Gibbs energy function of HCl at 1400 K from its partition function

QUESTION

I am working out the equilibrium between silicon and HCl in an epitaxy reactor at T = 1400 K. For the etching reaction

Si(s) + 2 HCl(g) → SiCl₂(g) + H₂(g)

I need the Gibbs energy function of HCl,

φ° = −[G°(T) − H°(0)]/T,

and I want to calculate it from molecular data instead of reading it from a table. I treat HCl as an ideal gas of rigid-rotor harmonic-oscillator molecules with these data:

• mass of one molecule (¹H³⁵Cl): m = 35.98 amu
• rotational constant, assumed for the model: B = 10 cm⁻¹
• vibrational wavenumber, assumed for the model: ν̃ = 2900 cm⁻¹
• degeneracy of the electronic ground level, assumed: g = 1, with no other electronic level included
• symmetry number: σ = 1
• standard pressure: p° = 100000 Pa
• partial pressure of HCl in the reactor: p = 1000 Pa

(a) What is φ°, and where does the zero-point energy go?
(b) How does φ° split into entropy and enthalpy?
(c) What does HCl contribute to ΔG of the reaction at its partial pressure?

ANSWER

The plan is to write G for N independent molecules, insert the molecular partition function q, and then put in the numbers. Nuclear-spin factors are left out of q by convention.

1. From q to G

Measure all energies from the lowest state of the molecule. The zero-point energy ½hcν̃ then sits inside H°(0) and must not appear again in q. For an ideal gas pV = NkT vanishes at T = 0, so H(0) = U(0).

For N identical molecules in a dilute gas the partition function is Q = q^N/N!. With Stirling's formula for large N, ln N! = N ln N − N, the Helmholtz energy is

A − U(0) = −kT ln Q = −NkT [ln(q/N) + 1].

Adding pV = NkT cancels the 1:

G − H(0) = −NkT ln(q/N).

For one mole, Nk = R, and therefore

φ° = R ln(q/N), with q taken at the volume V = NkT/p°.

2. The factors of q

Let translation, rotation, vibration and electronic state be independent, so that q is a product.

Translation, with P the momentum:

q_tr = (V/h³) ∫₀^∞ 4πP² exp(−P²/2mkT) dP = V (2πmkT/h²)^(3/2).

Dividing by N turns V into V/N = kT/p°.

Rotation: the levels are hcB J(J+1) with degeneracy 2J+1. Put x = hcB/(kT). For x ≪ 1 the sum over J becomes an integral, and z = J(J+1) gives dz = (2J+1) dJ:

q_rot = (1/σ) ∫₀^∞ exp(−xz) dz = 1/(σx) = kT/(σhcB).

The symmetry number σ counts the rotations that carry the molecule into an indistinguishable orientation. The two ends of HCl differ, so σ = 1.

Vibration: the levels above the lowest one are v·hcν̃ with v = 0, 1, 2, … With u = hcν̃/(kT) the sum is a geometric series:

q_vib = Σ exp(−vu) = 1/(1 − exp(−u)).

Collecting the factors:

φ° = R ln[ (2πmkT/h²)^(3/2) · (kT/p°) · kT/(σhcB) · g · 1/(1 − e^(−u)) ].

For a linear molecule with n atoms, the last factor becomes a product over its 3n − 5 vibrational modes, a doubly degenerate bend being counted twice.

3. Part (a): the numbers

Thermal energy:
kT = 1.9329 × 10⁻²⁰ J, or kT/(hc) = 973.05 cm⁻¹

Translation:
(2πmkT/h²)^(3/2) = 2.1246 × 10³³ m⁻³
kT/p° = 1.9329 × 10⁻²⁵ m³
product = 4.1067 × 10⁸, without unit

Rotation:
x = 10 cm⁻¹ / 973.05 cm⁻¹ = 0.01028
q_rot = 1/(σx) = 97.305

Vibration:
u = 2900 cm⁻¹ / 973.05 cm⁻¹ = 2.9803
q_vib = 1.0535

The whole argument of the logarithm is q/N = 4.2098 × 10¹⁰, and its logarithm is 24.4633. With R = 8.31446 J/(mol K),

φ° = 203.40 J/(mol K).

Multiplying by −T gives G° − H°(0) = -284.76 kJ/mol.

The integral for the rotor can be checked against the sum it replaced. Adding the terms (2J+1) exp[−xJ(J+1)] from J = 0 to J = 100 gives 97.639 instead of 97.305. Using this sum would raise φ° by

R ln(97.639/97.305) = 0.028 J/(mol K).

The results below keep the integral.

4. Part (b): entropy and enthalpy

Since G° = H° − TS°, the definition of φ° gives

φ° = S° − [H°(T) − H°(0)]/T.

The Gibbs–Helmholtz equation, d(G°/T)/dT = −H°/T² at constant pressure, applied to G°/T = H°(0)/T − φ°, gives

H°(T) − H°(0) = T² dφ°/dT.

In φ° the temperature appears as T^(3/2) · T · T = T^(7/2) and in the vibrational factor. Differentiating,

H°(T) − H°(0) = RT [7/2 + u/(e^u − 1)].

The numbers are

H°(T) − H°(0) = 42.60 kJ/mol
[H°(T) − H°(0)]/T = 30.43 J/(mol K)
S° = φ° + [H°(T) − H°(0)]/T = 233.83 J/(mol K).

So φ° is smaller than the entropy by the enthalpy term.

The entropy S° is compared with φ° in the figure as the temperature varies, with the standard pressure fixed at 100000 Pa and the molecular data unchanged. Both curves rise with temperature, while the gap between them, [H°(T) − H°(0)]/T, changes little; at the reactor temperature it is 30.43 J/(mol K).

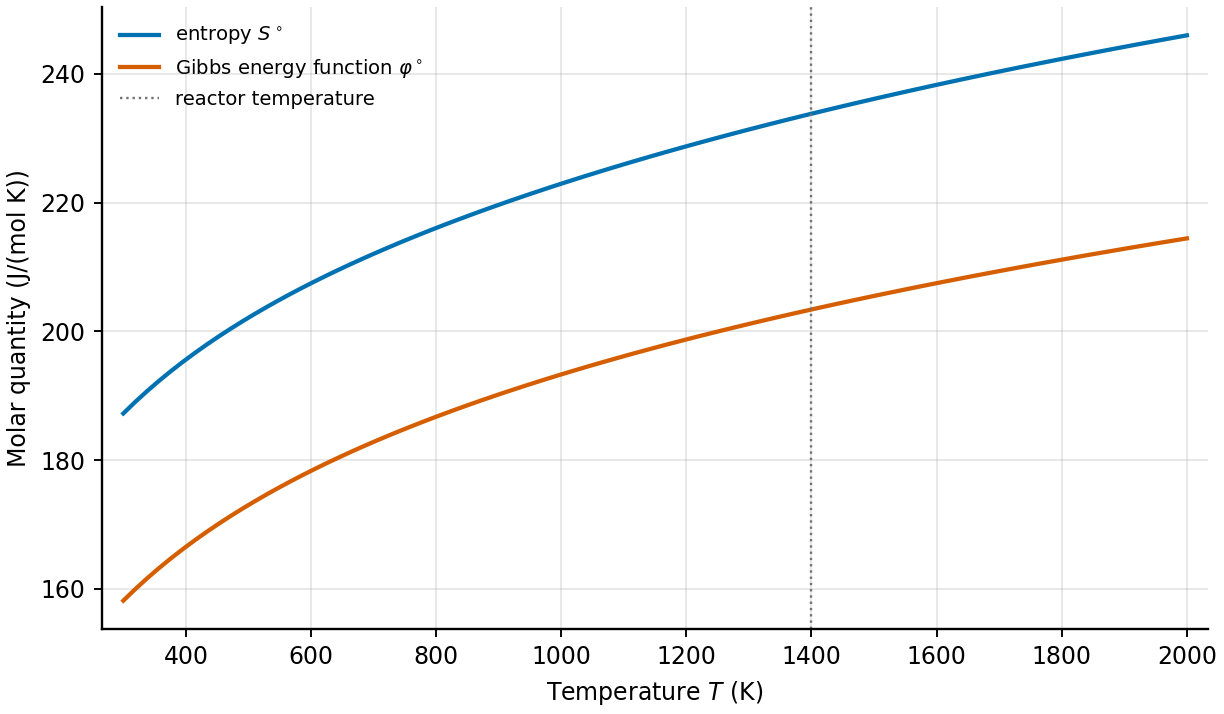

5. Part (c): HCl in the reactor

In an ideal gas mixture each component has the chemical potential it would have alone at its partial pressure. Replacing p° by p in the formula changes the factor kT/p° alone:

φ(p) = φ° + R ln(p°/p) = 241.69 J/(mol K)

μ(HCl) = H°(0) − Tφ(p).

Two moles of HCl are consumed per mole of reaction as written, so HCl enters ΔG as

−2μ(HCl) = −2H°(0) + 2Tφ(p).

The thermal part is

2Tφ(p) = 2 × 1400 K × 241.69 J/(mol K) = 676.7 kJ/mol.

It is positive: the consumption of gaseous HCl works against etching. Of this amount, 2RT ln(p°/p) = 107.2 kJ/mol comes from the reduction of the HCl pressure from p° to p. At fixed temperature and fixed partial pressures of SiCl₂ and H₂, ΔG rises by that amount.

RESULTS for the model molecule at 1400 K

(a) φ° = 203.40 J/(mol K), with the zero-point energy contained in H°(0)
(b) S° = 233.83 J/(mol K) and H°(T) − H°(0) = 42.60 kJ/mol
(c) thermal contribution of HCl to ΔG: +676.7 kJ per mole of reaction, to be combined with −2H°(0)